\section*{Valence-band anticrossing and the crossover $E_g=\Delta_{so}$ in a bismide}

\subsection*{1. Premises and conventions}

The system is a layer of $\mathrm{In}_{0.53}\mathrm{Ga}_{0.47}\mathrm{As}_{1-x}\mathrm{Bi}_{x}$ on InP, with $0<x<1$.

\begin{enumerate}
\item The layer is fully relaxed, so its strain is zero. The cation sublattice is replaced by its average (virtual crystal). The host is then a zinc-blende crystal, and every anion site has the point symmetry $T_d$.
\item Of the host states, the zone-centre edges are kept: conduction edge $\Gamma_6$ (twofold), valence edge $\Gamma_8$ (fourfold), split-off edge $\Gamma_7$ (twofold). Spin is included in these counts.
\item Each Bi atom sits on an anion site and adds one quartet of localized states, which transforms as $\Gamma_8$. All localized states are orthonormal, orthogonal to the host states, and uncoupled between different Bi sites.
\item Energies are measured from the host $\Gamma_8$ edge at the same $x$, before it is coupled to the Bi quartets. On this scale the Bi level is a constant, $E_{Bi}=-B$ with $B>0$.
\item The host gap $E_{g0}$ and the host spin-orbit splitting $\Delta_0$ belong to $x=0$ and satisfy $E_{g0}>\Delta_0>0$.
\end{enumerate}

Both quartets are written in the basis $m=\tfrac32,\tfrac12,-\tfrac12,-\tfrac32$ of angular momentum $J=\tfrac32$ along $z$. The states $m=\pm\tfrac32$ are called heavy-hole (HH), and $m=\pm\tfrac12$ light-hole (LH).

\subsection*{2. Symmetry fixes the coupling at one Bi site}

Let $|\psi_m\rangle$ be the host $\Gamma_8$ states and $|b_{Rm}\rangle$ the quartet of a Bi atom at site $R$. Define
\begin{equation}
M_{mm'}=\langle\psi_m|H|b_{Rm'}\rangle .
\end{equation}
A zone-centre state is unchanged by lattice translations. The operations of $T_d$ about any anion site therefore act on $|\psi_m\rangle$ through the same matrices $D$ as on $|b_{Rm}\rangle$. Invariance of $H$ under these operations gives
\begin{equation}
DM=MD .
\label{eq:commute}
\end{equation}

\emph{Step 1: $M$ is diagonal.} Take the fourfold rotoreflection about $z$. Up to an overall sign, which cancels in \eqref{eq:commute}, its matrix is diagonal with entries $e^{-i\pi m/2}$. These four phases differ from each other, so \eqref{eq:commute} forces $M_{mm'}=0$ for $m\neq m'$.

\emph{Step 2: the diagonal elements are equal.} Take the threefold rotation about $[111]$,
\begin{equation}
D=\exp\!\left[-\frac{2\pi i}{3}\,\frac{J_x+J_y+J_z}{\sqrt3}\right].
\end{equation}
It turns the $z$ axis by a right angle. The moduli of its first row are
\begin{equation}
\left(\frac{\sqrt2}{4},\ \frac{\sqrt6}{4},\ \frac{\sqrt6}{4},\ \frac{\sqrt2}{4}\right).
\end{equation}
For diagonal $M$, the first row of \eqref{eq:commute} reads
\begin{equation}
D_{\frac32 m'}\left(M_{m'm'}-M_{\frac32\frac32}\right)=0 .
\end{equation}
No element of that row vanishes, so all four $M_{m'm'}$ are equal:
\begin{equation}
M_{mm'}=v\,\delta_{mm'} .
\end{equation}
HH and LH states thus couple to the Bi quartet with equal strength. Translation symmetry makes $v$ the same at every site. A common phase factor in the Bi states makes it real and positive.

The representations $\Gamma_6$, $\Gamma_7$ and $\Gamma_8$ are irreducible and inequivalent. By Schur's lemma the Bi quartet has no matrix element with the $\Gamma_6$ or $\Gamma_7$ edge.

\subsection*{3. Sum over Bi sites}

Let the crystal have $N$ anion sites, of which $n=xN$ hold Bi. A host state normalized over the crystal has an amplitude proportional to $N^{-1/2}$ in each cell, so
\begin{equation}
v=\frac{\beta}{\sqrt N},
\end{equation}
with $\beta>0$ independent of $N$. It is taken as independent of $x$ too.

For each $m$ form the symmetric combination
\begin{equation}
|B_m\rangle=\frac1{\sqrt n}\sum_{R}|b_{Rm}\rangle ,
\end{equation}
where the sum runs over the Bi sites. Its coupling to the host edge is
\begin{equation}
\langle\psi_m|H|B_m\rangle=\frac{n}{\sqrt n}\,\frac{\beta}{\sqrt N}=\beta\sqrt x .
\end{equation}
The $n-1$ combinations orthogonal to $|B_m\rangle$ have coefficients that sum to zero. They do not couple to $|\psi_m\rangle$ and stay at $E_{Bi}$.

The Bi atoms also change the host edges directly. To first order, one site shifts edge $\Gamma_j$ by $u_j/N$, because its perturbation is a multiple of the identity within each irreducible edge. Summing over $xN$ sites gives the shift $u_jx$. With the zero of energy at the shifted $\Gamma_8$ edge,
\begin{equation}
E_c=E_{g0}-\alpha x,\qquad E_{so}=-\Delta_0-\gamma x,
\label{eq:linear}
\end{equation}
where $\alpha=u_8-u_6$ and $\gamma=u_8-u_7$. The Bi quartets leave these two edges unchanged, by Section 2.

\subsection*{4. The fourfold valence edge}

For each of the four values of $m$ the Hamiltonian is the same block,
\begin{equation}
H_m=\begin{pmatrix}0&\beta\sqrt x\\ \beta\sqrt x&E_{Bi}\end{pmatrix}.
\end{equation}
Its secular equation is
\begin{equation}
E(E-E_{Bi})-\beta^2x=0 ,
\end{equation}
with the roots
\begin{equation}
E_\pm=\frac12\left[E_{Bi}\pm\sqrt{E_{Bi}^2+4\beta^2x}\right].
\label{eq:edge}
\end{equation}
Each root occurs four times. The valence edge of the unstrained alloy is therefore the fourfold level $E_+$, with HH and LH degenerate. From \eqref{eq:edge},
\begin{equation}
\frac{dE_+}{dx}=\frac{\beta^2}{\sqrt{B^2+4\beta^2x}}>0 ,
\label{eq:slope}
\end{equation}
so the edge rises from zero as Bi is added.

The first row of the eigenvalue equation gives the amplitude ratio $c_B/c_\psi=E_+/(\beta\sqrt x)$. With $\beta^2x=E_+(E_++B)$, the Bi weight of the edge state is
\begin{equation}
w_B=\frac{E_+^2}{E_+^2+\beta^2x}=\frac{E_+}{2E_++B} .
\label{eq:weight}
\end{equation}
This is below one half because $B>0$.

\subsection*{5. Condition for $\Delta_{so}>E_g$}

Gap and spin-orbit splitting are both measured from the edge $E_+$:
\begin{align}
E_g&=E_c-E_+=E_{g0}-\alpha x-E_+,\label{eq:gap}\\
\Delta_{so}&=E_+-E_{so}=E_++\Delta_0+\gamma x.\label{eq:so}
\end{align}
The rise of $E_+$ lowers the first and raises the second by the same amount. Subtraction gives
\begin{equation}
\Delta_{so}-E_g=2E_+-(E_{g0}-\Delta_0)+(\alpha+\gamma)x ,
\label{eq:diff}
\end{equation}
and hence
\begin{equation}
\boxed{\ \Delta_{so}>E_g\iff 2E_+>E_{g0}-\Delta_0-(\alpha+\gamma)x\ }
\label{eq:cond}
\end{equation}

\subsection*{6. The crossover composition}

Write $G=E_{g0}-\Delta_0>0$ and $s=\alpha+\gamma$, and let $s\ge0$. By \eqref{eq:slope} the difference \eqref{eq:diff} then increases strictly with $x$. It starts at $-G<0$, so it has at most one zero $x_c$, and $\Delta_{so}>E_g$ holds for $x>x_c$.

At the zero, \eqref{eq:edge} and \eqref{eq:diff} give
\begin{equation}
\sqrt{B^2+4\beta^2x}=G+B-sx .
\label{eq:root}
\end{equation}
Squaring and collecting powers of $x$,
\begin{equation}
s^2x^2-2Px+G(G+2B)=0,\qquad P=s(G+B)+2\beta^2 .
\label{eq:quad}
\end{equation}
Squaring may add a root for which the right side of \eqref{eq:root} is negative. For $s>0$, put $x=(G+B)/s$, where that side vanishes. The left side of \eqref{eq:quad} there equals $-B^2-4\beta^2(G+B)/s<0$, so this point lies between the two roots. The smaller root has a positive right side in \eqref{eq:root} and is the solution:
\begin{equation}
x_c=\frac{P-\sqrt{P^2-s^2G(G+2B)}}{s^2}
=\frac{G(G+2B)}{P+\sqrt{P^2-s^2G(G+2B)}} .
\label{eq:xc}
\end{equation}
The radicand equals $s^2B^2+4s\beta^2(G+B)+4\beta^4$, which is positive. For $s=0$, \eqref{eq:quad} is linear and gives $x_c=G(G+2B)/(4\beta^2)$, in agreement with the last form of \eqref{eq:xc}. The crossover lies in the alloy range if $x_c<1$.

Adding \eqref{eq:gap} and \eqref{eq:so} removes $E_+$. The common value at the crossover is
\begin{equation}
E_g(x_c)=\Delta_{so}(x_c)=\frac12\left[E_{g0}+\Delta_0-(\alpha-\gamma)x_c\right].
\label{eq:common}
\end{equation}

\subsection*{7. Consequence for one Auger process}

Let a conduction electron of kinetic energy $\epsilon_c$ fall into a valence hole of kinetic energy $\epsilon_1$. The energy released lifts an electron from the split-off band into a second valence hole of kinetic energy $\epsilon_2$. This leaves a split-off hole of kinetic energy $\epsilon_s$. All kinetic energies are counted from the band edges, and the split-off band has its maximum at the zone centre, so $\epsilon_s\ge0$. Energy conservation reads
\begin{equation}
E_g+\epsilon_c+\epsilon_1=\Delta_{so}-\epsilon_2+\epsilon_s ,
\end{equation}
so that
\begin{equation}
\epsilon_c+\epsilon_1+\epsilon_2=\Delta_{so}-E_g+\epsilon_s\ \ge\ \Delta_{so}-E_g .
\label{eq:auger}
\end{equation}
Beyond the crossover the three initial carriers must together supply at least $\Delta_{so}-E_g$ as kinetic energy.

\subsection*{8. Numerical illustration}

The parameters of the layer are assumed model values: $E_{g0}=$ 0.75 eV, $\Delta_0=$ 0.35 eV, $B=$ 0.3 eV, $\beta=$ 1.2 eV, $\alpha=$ 1.5 eV and $\gamma=$ 0.5 eV. They give $G=$ 0.400 eV, $s=$ 2.00 eV and $P=$ 4.28 eV$^2$. Equation \eqref{eq:xc} then yields
\begin{equation}
x_c=\text{0.0478} .
\end{equation}
Equations \eqref{eq:edge}, \eqref{eq:gap} and \eqref{eq:so} give the edges at $x_c$ and at one composition on either side:

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ & $E_+$ (eV) & $E_g$ (eV) & $\Delta_{so}$ (eV)\\
\hline
0.03 & 0.106 & 0.599 & 0.471\\
0.0478 & 0.152 & 0.526 & 0.526\\
0.06 & 0.180 & 0.480 & 0.560\\
\hline
\end{tabular}
\end{center}

The order of $E_g$ and $\Delta_{so}$ reverses across $x_c$, as \eqref{eq:cond} requires. At the crossover, \eqref{eq:weight} gives a Bi weight of 0.252 in the edge state. At $x=$ 0.06, the bound \eqref{eq:auger} on the carriers' kinetic energy is 80.0 meV in this model.

The gap $E_g$ is compared with the spin-orbit splitting $\Delta_{so}$ in the figure as the Bi fraction $x$ varies, with $E_{g0}$, $\Delta_0$, $B$, $\beta$, $\alpha$ and $\gamma$ fixed at the values above. The gap falls while the splitting rises, and the two curves cross once, at $x_c=$ 0.0478 and an energy of 0.526 eV. Both change fastest at small $x$, where the edge $E_+$ rises most steeply.

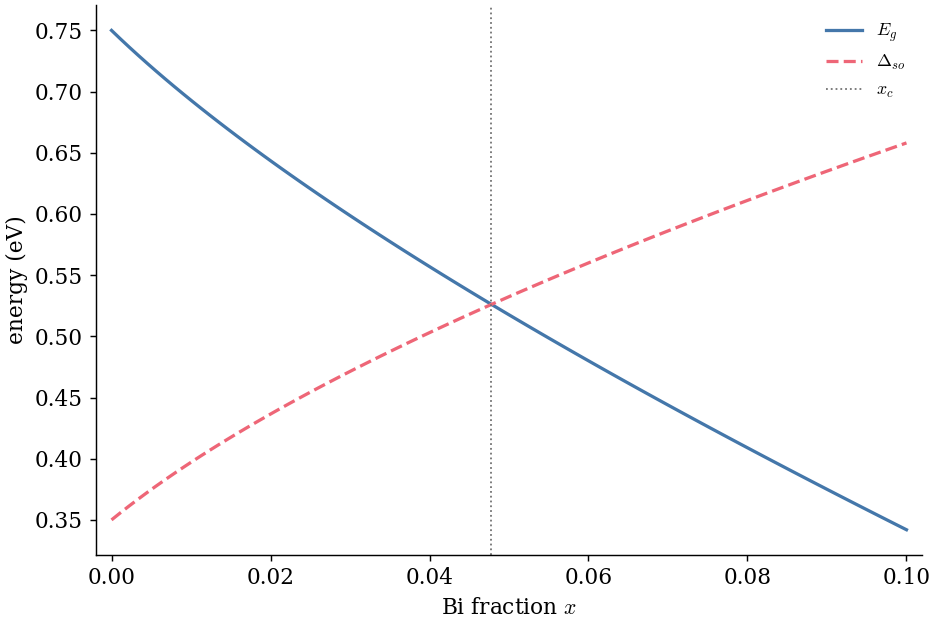

